Question: Why is the layer between presheath and sheath λ_D^(4/5) L^(1/5) wide?

I am modelling a planar hydrogen source of half-width L in which ionisation drives the presheath. My quasi-neutral solution ends with an infinite electric field where the ions reach the Bohm speed, while my sheath solution starts from that same state with zero field. I have read that for λ_D ≪ L the two are joined by a layer of width of order λ_D^(4/5) L^(1/5), across which the potential changes by about (T_e/e)(λ_D/L)^(2/5), and that this layer obeys a Painlevé equation. How does all this follow from the fluid equations, and how large is the layer in volts and millimetres?

Answer

The exponents come from three terms in Poisson's equation near the Bohm point: the curvature of the potential, a space charge quadratic in the potential, and a space charge linear in distance that is supplied by ionisation. The presheath balances the second against the third, and the sheath balances the first against the second. The layer that joins them has to keep all three, which fixes both its width and its potential scale.

1. Premises

(a) The plasma is steady, planar, unmagnetised and symmetric about x = 0, with absorbing walls at x = ±L. I treat 0 ≤ x ≤ L and set the potential φ to zero at the centre.

(b) The electrons have a uniform temperature T_e, written in energy units, and follow the Boltzmann relation n_e = n₀ exp(eφ/T_e). Here e is the elementary charge and n₀ the central electron density.

(c) There is one ion species, of mass M and charge e. It is a cold fluid with density n_i, a single velocity u and no pressure. Ions are created at rest at the rate νn_e per unit volume, with constant ν. They neither collide with the gas nor recombine in the volume. This defines the ionisation-limited presheath.

(d) The Debye length λ_D = (ε₀T_e/(n₀e²))^(1/2), formed with the central density and the vacuum permittivity ε₀, is much smaller than L. As λ_D/L → 0, the wall potential is held at a fixed multiple of T_e/e, more than (T_e/e) ln 2 below the centre.

(e) In the plasma interior the solution varies on the scale L and tends to the quasi-neutral one. It carries no stationary ripple with a wavelength on the Debye scale.

Continuity, momentum balance and Poisson's equation then read

d(n_i u)/dx = νn_e,
d(M n_i u²)/dx = −e n_i dφ/dx,
ε₀ d²φ/dx² = −e(n_i − n_e).

The momentum equation has no source term because the new ions bring no momentum with them.

Introduce the Bohm speed c_s = (T_e/M)^(1/2), the ionisation length ℓ = c_s/ν, and the variables

z = x/ℓ,  χ = −eφ/T_e,  v = u/c_s,
n = n_i/n₀,  p = n_e/n₀ = exp(−χ),  j = nv.

The small parameter is ε = λ_D/ℓ. With a prime for d/dz, the equations become

j′ = p,  (1)
(nv²)′ = nχ′,  (2)
ε²χ″ = n − p.  (3)

Symmetry and the choice of zero give χ = χ′ = v = 0 at z = 0. The rate ν has to be such that the wall potential is reached at x = L. Section 8 shows that this makes ℓ proportional to L.

2. A first integral

Insert n = p + ε²χ″ from (3) on the right of (2). Since pχ′ = −p′, the result is

(nv²)′ = (−p + ε²χ′²/2)′.

Integration from the centre, where p = 1, gives

nv² = 1 − p + K,  with K = ε²χ′²/2.  (4)

The ion density can be written n = j²/(nv²), so Poisson's equation becomes

ε²χ″ = j²/(1 − p + K) − p.  (5)

Equations (1) and (5) form a closed system for j and χ. No term has been dropped, so the presheath, the sheath and the layer between them are all limits of this system.

3. The presheath and its singularity

Let ε → 0 at fixed z. Then K → 0 and n = p, and (5) reduces to

j² = p(1 − p) = 1/4 − (p − 1/2)².  (6)

Equation (4) gives p = 1/(1 + v²), so that χ = ln(1 + v²) and j = v/(1 + v²). Inserting these in (1) yields

dz/dv = (1 − v²)/(1 + v²),  hence  z = 2 arctan v − v.  (7)

Dividing derivatives with respect to v by dz/dv gives the field and its gradient:

χ′ = 2v/(1 − v²),  χ″ = 2(1 + v²)²/(1 − v²)³.  (8)

Both diverge at v = 1. This is the Bohm point, where

z = z_s = π/2 − 1 = 0.571,  χ = ln 2,  p = j = 1/2.

The quasi-neutral solution cannot be continued past z_s. By (6) a neutral plasma carries a flux of at most 1/2, while by (1) ionisation keeps increasing the flux.

I call the singularity regular when two conditions hold: the maximum of the flux as a function of potential is quadratic, and the source j′ is nonzero there. Both hold here. Measure all quantities from the Bohm point,

s = z − z_s,  w = χ − ln 2,  g = j − 1/2,

so that p = exp(−w)/2. For small w, (6) gives g ≈ −w²/4, and (1) gives g ≈ s/2. Equating the two on the plasma side, where s and w are negative, gives

w ≈ −(−2s)^(1/2),  w′ ≈ (−2s)^(−1/2),  w″ ≈ (−2s)^(−3/2).  (9)

Putting this w back into (1) shows that g = s/2 + O(|s|^(3/2)).

4. The sheath and its tail

Now use the coordinate ζ = z/ε, which measures distance in Debye lengths, and let ε → 0. Equation (1) becomes dj/dζ = εp → 0, so the flux keeps the value 1/2 with which it leaves the plasma.

Equations (1) and (2) combine to vv′ = χ′ − vp/n. In the coordinate ζ the last term acquires a factor ε and drops out. Starting from v = 1 at w = 0, the ions therefore have v² = 1 + 2w.

In (4) we now have nv² = jv = v/2 and K = (dw/dζ)²/2, which gives

(dw/dζ)² = G(w),  G(w) = (1 + 2w)^(1/2) + exp(−w) − 2.  (10)

Here G(0) = 0, and dG/dw = (1 + 2w)^(−1/2) − exp(−w) is positive for w > −1/2, w ≠ 0, because exp(2w) > 1 + 2w. So G has the sign of w, and the sheath solution lies at w > 0.

In the expansion of G for small w the linear and quadratic terms cancel, leaving G ≈ w³/3. Then dw/dζ ≈ w^(3/2)/√3, which integrates to

w ≈ 12ε²/(z₀ − z)²,  (11)

with z₀ a constant of integration. This is the tail of the sheath on the side facing the plasma.

The conflict in your model is now explicit. Solution (9) has w < 0 and a field that diverges as w → 0. Solution (11) has w > 0 and a field that vanishes as w → 0. They have no common range in which they agree, so a third limit of (1) and (5) is needed around w = 0.

5. The balance that fixes the exponents

Put the right side of (5) over a common denominator and write it in the shifted variables:

ε²w″ = [g + g² + (1 − exp(−w))²/4 − K exp(−w)/2] / [1 − exp(−w)/2 + K].  (12)

For small g, w and K the denominator is close to 1/2, and the right side is close to 2g + w²/2 − K. Suppose that w varies by a small amount a over a distance b. Then K is of order ε²a²/b², while the left side is of order ε²a/b². So K is smaller by the factor a and can be dropped. With g ≈ s/2 we are left with

ε²w″ ≈ s + w²/2.  (13)

Without the left side, (13) gives the presheath law (9). Without the term s, it is solved by the sheath tail (11). Each of these omissions can be checked against the solution it produces.

On the plasma side, (9) makes the omitted term ε²(−2s)^(−3/2). It grows as the Bohm point is approached and equals the retained term |s| at

|s| = 2^(−3/5) ε^(4/5).  (14)

On the sheath side, at a distance d = z₀ − z, (11) makes the retained terms of order ε⁴/d⁴. The omitted term s changes by d over that distance. The two become comparable when d⁵ is of order ε⁴, that is, when d is of order ε^(4/5).

Both approximations thus end on the same scale, and on that scale the three terms of (13) are of equal order:

ε²a/b² = b = a².

The second equality gives b = a², and the first then gives ε² = a⁵. Therefore

a = ε^(2/5),  b = ε^(4/5).

6. The layer equation

To confirm that (13) is the leading order of a consistent expansion, set μ = ε^(2/5) and substitute

s = μ²ξ,  w = μy(ξ),  g = μ²h(ξ)

into the full equations. A subscript ξ denotes a derivative. Since ε² = μ⁵, we have ε²w″ = μ²y_ξξ and K = μ³y_ξ²/2.

The numerator of (12) is

μ²(h + y²/4) − μ³(y³ + y_ξ²)/4 + O(μ⁴),

and the reciprocal of its denominator is 2(1 − μy) + O(μ²). Multiplying these and dividing by μ² gives the first equation below, and (1) gives the second:

y_ξξ = 2h + y²/2 − μ(y³ + 2hy + y_ξ²/2) + O(μ²),
h_ξ = 1/2 − μy/2 + O(μ²).  (15)

As μ → 0 at fixed ξ, the second equation gives h = ξ/2 plus a constant. The presheath flux g = s/2 + O(|s|^(3/2)) reads h = ξ/2 + O(μ) in these variables, so the constant is zero. The first equation becomes

y_ξξ = y²/2 + ξ.  (16)

The rescaling y = 12^(3/5) Y, ξ = 12^(1/5) X turns this into

d²Y/dX² = 6Y² + X,

which is the first Painlevé equation in its standard form. No parameter of the discharge remains in it.

7. Matching to the plasma

Put τ = −ξ and let τ → +∞. In layer variables, (9) requires y ≈ y₀ = −(2τ)^(1/2), which makes the right side of (16) vanish. Write y = y₀ + y₁. To first order the smooth correction obeys

y₀y₁ = d²y₀/dτ² = (2τ)^(−3/2),

so that

y = −(2τ)^(1/2) − 1/(4τ²) + …  (17)

The ratio of the second term to the first falls as τ^(−5/2). The layer and the presheath therefore agree in the range ε^(4/5) ≪ −s ≪ 1.

The leading behaviour does not yet select one solution. A small deviation η from (17) obeys the linearised equation d²η/dτ² ≈ −(2τ)^(1/2) η. For large τ its WKB solution is

η ≈ C τ^(−1/8) cos[(4/5) 2^(1/4) τ^(5/4) + θ],

with free constants C and θ. This deviation decays as τ → ∞, so it is compatible with the leading behaviour y ≈ −(2τ)^(1/2) of the potential. Its local wavelength in ξ is 2π(2τ)^(−1/4), which in x is of order λ_D|s|^(−1/4). Continued into the plasma, it is a stationary ripple on the Debye scale, and premise (e) requires C = 0.

By the existence and uniqueness theorem for Boutroux's tritronquée solution, the first Painlevé equation has one and only one solution with the non-oscillating expansion (17) as τ → +∞, and that solution is real. It is the potential profile of the layer. Neither (16) nor (17) contains ε, so y(ξ) is independent of ε.

8. Matching to the sheath

The solution y(ξ) becomes infinite at a finite value of ξ. To see this, suppose that it existed for all ξ. For ξ ≥ 1, (16) gives y_ξξ ≥ 1, so y and y_ξ eventually become positive and y grows without bound. From there on, multiplying y_ξξ ≥ y²/2 by 2y_ξ and integrating gives

y_ξ² ≥ y³/3 + constant.

The distance needed to reach infinite y is ∫dy/y_ξ, and this converges because y^(−3/2) is integrable at infinity. That contradicts the supposition, so the solution ends at some finite ξ_p. On a finite interval the inequality y_ξξ ≥ ξ bounds y and y_ξ from below, so it ends with y → +∞. Like y(ξ) itself, the number ξ_p is independent of ε.

Near ξ_p, multiply (16) by 2y_ξ and integrate:

y_ξ² = y³/3 + 2∫ξ dy.

Since ξ is bounded there, the last term is at most of order y, and the cubic term dominates. Integrating y_ξ ≈ y^(3/2)/√3 gives a double pole,

y ≈ 12/(ξ_p − ξ)².  (18)

Return to the original variables, with z_p = z_s + ε^(4/5) ξ_p:

w ≈ ε^(2/5) · 12ε^(8/5)/(z_p − z)² = 12ε²/(z_p − z)².

This is the sheath tail (11), with the same power and the same coefficient, and it fixes the free constant as z₀ = z_p. The layer and the sheath agree in the range ε ≪ z_p − z ≪ ε^(4/5), where ε^(2/5) ≪ w ≪ 1. The layer therefore overlaps both of its neighbours.

It remains to relate ℓ to L. By (10), the distance in z from a point with small potential w₁ to the wall is ε∫dw/√G, taken from w₁ to the wall value. For a fixed wall potential this is 2√3 ε/√w₁ + O(ε). The first term is the distance from that point to z_p, so the wall lies within O(ε) of z_p at this order of matching. Hence

L/ℓ = z_s + O(ε^(4/5)).

To leading order ℓ = L/z_s, the ionisation rate is ν = z_s c_s/L, and ε = z_s λ_D/L. Small λ_D/L thus means small ε, as the expansion requires.

9. Result

Define the width δ of the layer as the distance corresponding to one unit of ξ, and its potential scale Δφ as the voltage corresponding to one unit of y. Then

δ = ℓ ε^(4/5) = z_s^(−1/5) λ_D^(4/5) L^(1/5),
Δφ = (T_e/e) ε^(2/5) = z_s^(2/5) (T_e/e)(λ_D/L)^(2/5).  (19)

The prefactors are z_s^(−1/5) = 1.12 and z_s^(2/5) = 0.799. With x_s = z_s ℓ, the potential in the layer is

φ(x) ≈ −(T_e/e) ln 2 − Δφ · y((x − x_s)/δ),

where y solves (16) with the condition (17). This holds under premises (a) to (e) for μ ≪ 1. By (15), the first terms left out at fixed ξ < ξ_p are of relative order μ.

Since δ/λ_D = ε^(−1/5) and δ/ℓ = ε^(4/5), the layer is asymptotically wider than the sheath scale and narrower than the presheath. Its field scale is

Δφ/δ = (T_e/e) λ_D^(−2/5) ℓ^(−3/5),

which lies between the presheath scale T_e/(eℓ) and the sheath scale T_e/(eλ_D). Measured in presheath units it tends to infinity as ε → 0, and measured in sheath units it tends to zero. The infinite field and the zero field in your two solutions are this one field seen on two different scales.

From (4), the ion speed in the layer is v = (1 − p + K)/j = 1 + μy + O(μ²). As y runs from negative to positive values, the ions pass smoothly through the Bohm speed. From (3), the relative charge imbalance is (n_i − n_e)/n_e ≈ 2μ²y_ξξ, which is small at fixed ξ.

The exponents rest on the form of (13), which expresses the regularity of the singularity. For any local equation ε²w″ = αs + βw² with positive constants α and β, the scales b = (ε⁴/(2αβ))^(1/5) and a = (αb/(2β))^(1/2) lead to the same equation (16).

10. Numbers for a model hydrogen source

Take H⁺ as the single ion species, with M = 1.007 amu. The assumed parameters of the model are T_e = 4 eV, n₀ = 10¹⁷ m⁻³ and L = 5 cm, and the values below belong to this model.

The Bohm speed is c_s = 19.6 km/s and the Debye length is λ_D = 0.0470 mm. To leading order the ionisation length is ℓ = 87.6 mm, so a steady state needs ν = 2.23 × 10⁵ s⁻¹. The expansion parameters are ε = 5.37 × 10⁻⁴ and μ = 0.0492.

Equation (19) then gives

δ = 0.212 mm, or 4.51 Debye lengths,
Δφ = 0.197 V.

For comparison, the drop from the centre to the Bohm point is (T_e/e) ln 2 = 2.77 V. The three field scales are

presheath: T_e/(eℓ) = 45.7 V/m,
layer: Δφ/δ = 928 V/m,
sheath: T_e/(eλ_D) = 8.51 × 10⁴ V/m.

The width can be checked against the unexpanded presheath solution. Solving ε²χ″ = z_s − z numerically with (7) and (8) places the end of the quasi-neutral approximation 0.140 mm before the Bohm point. The scaling law (14) places it at 2^(−3/5) δ = 0.140 mm.

The plot below compares the retained term |s| with the omitted term ε²χ″ along the presheath solution, for ε = 5.37 × 10⁻⁴ and ℓ = 87.6 mm. The omitted term is drawn both from the unexpanded solution (7) and (8) and from the square-root law (9), and the two curves nearly coincide. It is negligible deep in the plasma, but rises as |s|^(−3/2) and crosses the retained term 0.140 mm before the Bohm point, so quasi-neutrality fails on the scale of the layer width δ = 0.212 mm.

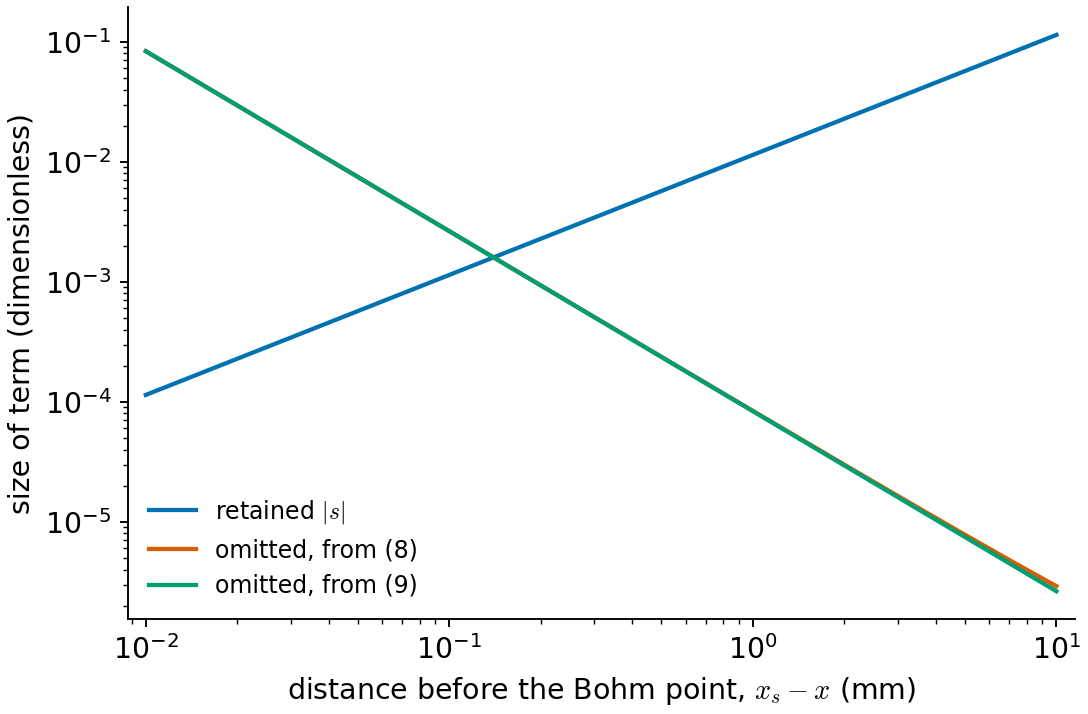

